# Carbon from trimethylindium and phosphine: comments beside one formula

A layer of InP grown from trimethylindium and phosphine takes up carbon from methyl groups. Its carbon concentration is

$$[\mathrm C]=\frac{m\,N_{\rm III}\,k_c}{k_c+k_d+k_H\,p_V}.$$

The symbols have these meanings:

- $N_{\rm III}$ is the number of group III sites per volume of crystal.
- $m$ is the mean number of methyl groups that arrive at the surface for the first time, per indium atom built into the crystal.
- $k_c$ and $k_d$ are the rates, per adsorbed methyl group, of incorporation and of final escape by desorption.
- $k_H p_V$ is the rate, per adsorbed methyl group, of removal as methane, with $p_V$ the phosphine partial pressure at the surface.

Growth is steady, the temperature is fixed and the surface is uniform. The quantities $m$, $k_c$, $k_d$ and $k_H$ do not depend on $p_V$, and incorporated carbon stays in the crystal. The total loss rate is abbreviated $K=k_c+k_d+k_Hp_V$. A comment that changes one of these premises says so.

## 1. Beside "$m\,N_{\rm III}$": per which indium atom?

**Problem.** Indium and carbon are built into the crystal at $J_{\rm In}$ and $J_{\rm C}$ atoms per area and time. The site density $N_{\rm III}$ is fixed and every group III site is filled. Find $[\mathrm C]$ for carbon on phosphorus sites and for carbon on indium sites. Then find the upper bound on $m$ if a fraction $s$ of the supplied indium is built in.

**Solution.** Let the layer thicken at speed $v$. Each unit area then gains $N_{\rm III}v$ group III sites per time, and the carbon concentration is $J_{\rm C}/v$.

If carbon sits on phosphorus sites, indium fills all group III sites, so $N_{\rm III}v=J_{\rm In}$ and

$$[\mathrm C]=N_{\rm III}\,\frac{J_{\rm C}}{J_{\rm In}}.$$

If carbon sits on indium sites, both species fill them, so $N_{\rm III}v=J_{\rm In}+J_{\rm C}$. With $R=J_{\rm C}/J_{\rm In}$,

$$[\mathrm C]=N_{\rm III}\,\frac{R}{1+R}.$$

The two results differ by the factor $1+R$, which tends to 1 as $R\to0$. The formula at the head of these comments has the first form, and the comments below keep carbon on phosphorus sites.

For the bound on $m$, note that one built-in indium atom requires $1/s$ supplied molecules of trimethylindium. These carry $3/s$ methyl groups, hence $m\le 3/s$. With $s=1/2$ the bound is 6. The three methyl groups of the molecule therefore limit $m$ to 3 if all supplied indium is built in, but not if part of it is lost.

## 2. Beside the fraction: where the denominator comes from

**Problem.** Let $n$ be the number of adsorbed methyl groups per area. Derive the incorporated share from a balance for $n$, and again from the fate of a single group. Then decide whether the V/III ratio of the supply controls $[\mathrm C]$.

**Solution.** Methyl groups arrive at the rate $mJ_{\rm In}$ and leave by three parallel first-order routes:

$$\frac{dn}{dt}=mJ_{\rm In}-Kn .$$

From a surface free of methyl groups at $t=0$ the solution is

$$n(t)=\frac{mJ_{\rm In}}{K}\left(1-e^{-Kt}\right).$$

The steady value is $n=mJ_{\rm In}/K$. The carbon flux is $J_{\rm C}=k_cn=mJ_{\rm In}k_c/K$, and comment 1 turns it into

$$[\mathrm C]=mN_{\rm III}\frac{k_c}{K}.$$

A single group survives for a time $t$ with probability $e^{-Kt}$. Its probability of being incorporated is

$$P_c=\int_0^\infty k_c\,e^{-Kt}\,dt=\frac{k_c}{K},$$

the same share. The other two shares are $P_d=k_d/K$ and $P_H=k_Hp_V/K$, and the three add up to 1.

The flux $J_{\rm In}$ has cancelled. If the trimethylindium supply is halved at fixed $p_V$, with $m$ and the rates unchanged, the V/III ratio doubles and $[\mathrm C]$ stays the same. Under these premises the controlling variable is the phosphine pressure, not the ratio.

The cancellation rests on a $k_c$ that does not depend on growth speed. Suppose instead that methyl groups are buried by the advancing layer, with $k_c=v/\ell$ and a constant length $\ell$. Then

$$[\mathrm C]=\frac{mN_{\rm III}\,v}{v+\ell\,(k_d+k_Hp_V)},$$

which rises with $v$. In that case the indium flux re-enters through the growth speed.

## 3. Beside "$k_d$": a desorbed group can come back

**Problem.** An adsorbed methyl group leaves the surface at the rate $k_e$. After each departure it returns unchanged with probability $\rho<1$. Find the probability that it is finally incorporated, and identify $k_d$.

**Solution.** Put $K_0=k_c+k_e+k_Hp_V$. During one stay on the surface the group is incorporated with probability $k_c/K_0$. It leaves and returns with probability $q=\rho k_e/K_0$, which is less than 1. Summing over the number $j$ of returns gives

$$P_c=\frac{k_c}{K_0}\sum_{j=0}^{\infty}q^{\,j}=\frac{k_c}{K_0(1-q)}=\frac{k_c}{k_c+(1-\rho)k_e+k_Hp_V}.$$

The formula keeps its shape with $k_d=(1-\rho)k_e$. This is the rate of final escape, and it belongs with an $m$ that counts first arrivals.

There is a second consistent bookkeeping. Counting every arrival gives $m_{\rm all}=m/(1-q)$, and the share per stay is $k_c/K_0$. The product $m_{\rm all}k_c/K_0$ equals $mP_c$, so $[\mathrm C]$ is the same. Combining $m_{\rm all}$ with the escape rate $(1-\rho)k_e$ would count the returns twice. Moreover, $q$ contains $p_V$ through $K_0$, so $m_{\rm all}$ changes with the phosphine pressure even when $m$ does not.

## 4. Beside "falls as $1/p_V$": the exponent is a probability

**Problem.** Define the local exponent $\sigma=-d\ln[\mathrm C]/d\ln p_V$. Express it through the shares of comment 2, and find the pressure from which $\sigma\ge 9/10$. Then find the mean exponent between two pressures $p_1<p_2$.

**Solution.** The numerator of $[\mathrm C]$ does not contain $p_V$, so

$$\sigma=\frac{d\ln K}{d\ln p_V}=\frac{k_Hp_V}{k_c+k_d+k_Hp_V}=P_H .$$

The local exponent equals the probability that a methyl group leaves as methane. Where half of the groups are hydrogenated, the carbon level falls locally as $p_V^{-1/2}$. The law $1/p_V$ is the limit $P_H\to1$, reached when $k_Hp_V\gg k_c+k_d$.

Define the crossover pressure and the level without phosphine's hydrogen:

$$p_h=\frac{k_c+k_d}{k_H},\qquad C_0=\frac{mN_{\rm III}k_c}{k_c+k_d}.$$

Then

$$[\mathrm C]=\frac{C_0}{1+p_V/p_h},\qquad \sigma=\frac{p_V}{p_h+p_V}.$$

The value $C_0$ is the extrapolation of the formula to $p_V=0$. The condition $\sigma\ge9/10$ gives $p_V\ge 9p_h$.

Between two pressures the mean exponent is

$$\bar\sigma=\frac{\ln([\mathrm C]_1/[\mathrm C]_2)}{\ln(p_2/p_1)}=\frac{1}{\ln(p_2/p_1)}\int_{p_1}^{p_2}\frac{dp}{p_h+p}=\frac{\ln\dfrac{p_h+p_2}{p_h+p_1}}{\ln(p_2/p_1)} .$$

It is the average of $\sigma$ over $\ln p_V$. For $p_1=p_h/10$ and $p_2=10p_h$ it equals $1/2$: a hundredfold rise in pressure lowers the carbon level tenfold. A straight line through these two points on logarithmic axes would suggest a half-order reaction, although the hydrogenation step is first order in phosphine.

## 5. Beside the three rates: what a pressure series can determine

**Problem.** Carbon levels $C_1>C_2$ are measured at $p_1<p_2$. Find $p_h$ and $C_0$. Can $m$, $k_c$ and $k_d$ be separated by adding more pressures?

**Solution.** The reciprocal level is linear in pressure:

$$\frac1{[\mathrm C]}=\frac{1}{C_0}+\frac{p_V}{C_0p_h}.$$

Equivalently, $[\mathrm C](p_h+p_V)$ is constant. Equating its values at the two points gives

$$p_h=\frac{C_2p_2-C_1p_1}{C_1-C_2},\qquad C_0=C_1\left(1+\frac{p_1}{p_h}\right).$$

A positive $p_h$ requires $C_2p_2>C_1p_1$, which means a fall slower than $1/p_V$. Equality gives $p_h=0$ and the pure $1/p_V$ law, for which $C_0$ is not defined. A steeper fall contradicts the premises.

More pressures test the straight line but do not separate the rates. Replace $m$ by $m/\lambda$, $k_c$ by $\lambda k_c$, and $k_d$ by $k_c+k_d-\lambda k_c$, with $\lambda>0$ small enough to keep the last rate non-negative. The product $mk_c$ and the sum $k_c+k_d$ are unchanged, so every value of $[\mathrm C]$ is unchanged. The series determines $C_0$ and $p_h$, which are two combinations of the parameters.

## 6. Beside "$k_Hp_V$": when the hydrogen donors saturate

**Problem.** Replace the first-order removal rate by $k_s\theta$. Here $\theta=bp_V/(1+bp_V)$ is the occupied fraction of donor sites in adsorption equilibrium with phosphine, and methyl groups do not block these sites. Find the high-pressure carbon level and the steepest local exponent.

**Solution.** Put $\kappa=k_c+k_d$ and $x=bp_V$. Then

$$[\mathrm C]=mN_{\rm III}k_c\,\frac{1+x}{\kappa+(\kappa+k_s)x}.$$

For $x\to0$ the removal rate becomes $k_sb\,p_V$, so $k_H=k_sb$. For $x\to\infty$ the carbon level approaches a floor,

$$[\mathrm C]_\infty=\frac{mN_{\rm III}k_c}{k_c+k_d+k_s}.$$

Logarithmic differentiation gives

$$\sigma=\frac{k_sx}{(1+x)\left[\kappa+(\kappa+k_s)x\right]}=\frac{k_s}{\kappa/x+(\kappa+k_s)x+2\kappa+k_s}.$$

The denominator of the last form is smallest at $x=\sqrt{\kappa/(\kappa+k_s)}$, where it equals $(\sqrt{\kappa}+\sqrt{\kappa+k_s})^2$. Since $k_s=(\kappa+k_s)-\kappa$ is a difference of squares,

$$\sigma_{\max}=\frac{\sqrt{\kappa+k_s}-\sqrt{\kappa}}{\sqrt{\kappa+k_s}+\sqrt{\kappa}}<1 .$$

An exponent of $9/10$ at the steepest point requires $k_s/\kappa=$ 360. With saturating donors, dominance of hydrogenation at high pressure does not produce a $1/p_V$ law: there $\sigma\to0$, whatever the ratio $k_s/\kappa$. The law needs a range in which hydrogenation dominates while the donor sites are still sparsely occupied.

## 7. Beside the whole formula: InP from trimethylindium and phosphine

**Problem.** In a model of InP growth the methyl groups are removed by the elementary step

$$\mathrm{CH_3(ads)+PH_3(g)\to CH_4(g)+PH_2(ads)},$$

so the removal rate is first order in phosphine. The assumed parameters are $m=$ 1, $N_{\rm III}=$ 2 × 10²² cm⁻³, $k_c=$ 2 × 10⁻⁴ s⁻¹, $k_d=$ 20 s⁻¹ and $k_H=$ 0.05 s⁻¹ Pa⁻¹. The layer grows at 0.5 nm/s. Find the carbon level at surface phosphine pressures of 40, 400 and 4000 Pa, and the pressure for a target of 2 × 10¹⁶ cm⁻³. Compare this pressure with a $1/p_V$ extrapolation from the lowest pressure.

**Solution.** The crossover pressure is $p_h=$ 400 Pa, and the zero-pressure extrapolation is $C_0=$ 2.00 × 10¹⁷ cm⁻³. The formula and the shares give:

| $p_V$ (Pa) | $P_H=\sigma$ | $P_c$ | $[\mathrm C]$ (cm⁻³) |
|---|---|---|---|
| 40 | 0.0909 | 9.09 × 10⁻⁶ | 1.82 × 10¹⁷ |
| 400 | 0.500 | 5.00 × 10⁻⁶ | 1.00 × 10¹⁷ |
| 4000 | 0.909 | 9.09 × 10⁻⁷ | 1.82 × 10¹⁶ |

Across the table the mean exponent is 0.500. The local exponent rises from row to row because the hydrogenated share rises.

For a target $C_*<C_0$, solving the formula for the pressure gives

$$p_*=p_h\left(\frac{C_0}{C_*}-1\right),$$

which is 3600 Pa here. A $1/p_V$ law drawn through the first row would instead call for $p_1[\mathrm C]_1/C_*=$ 364 Pa. At that pressure the full formula gives 1.05 × 10¹⁷ cm⁻³, which is 5.24 times the target. The extrapolation fails because at its starting point most methyl groups leave by desorption, a route that phosphine does not accelerate in this model.

Phosphine pressure $p_V$ at the surface is the variable in the plot of the carbon level, which compares the full formula with the $1/p_V$ law through the first row, at fixed $C_0=$ 2.00 × 10¹⁷ cm⁻³ and $p_h=$ 400 Pa. The two curves cross at 40 Pa; above this pressure the formula falls more slowly, and it meets the target line at 3600 Pa instead of 364 Pa.

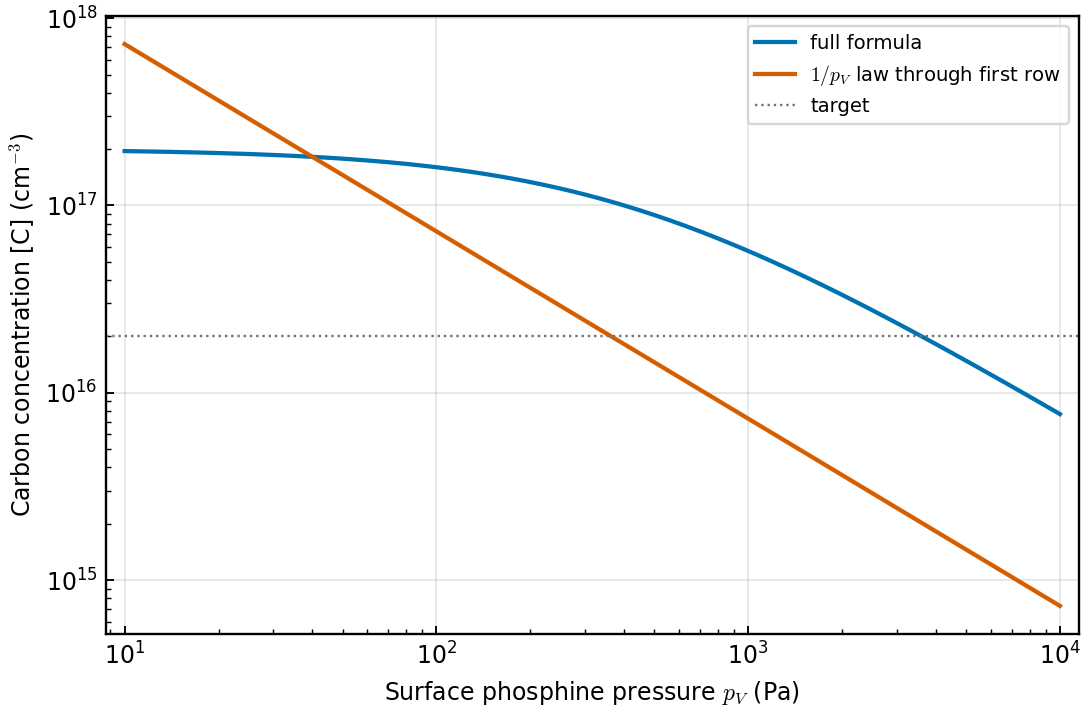

The growth speed enters the methyl density $n=mN_{\rm III}v/K$, which is largest at the lowest of the three pressures. There it is 4.55 × 10¹³ cm⁻², less than a tenth of an assumed 6 × 10¹⁴ surface sites per cm². The carbon concentration $k_cn/v$ computed from this density reproduces the first row, and the growth speed cancels.

These levels belong to the assumed rates. For any rates that satisfy the opening premises, the carbon level falls with the local exponent $P_H$, and it approaches $1/p_V$ as hydrogenation takes over the removal of methyl groups.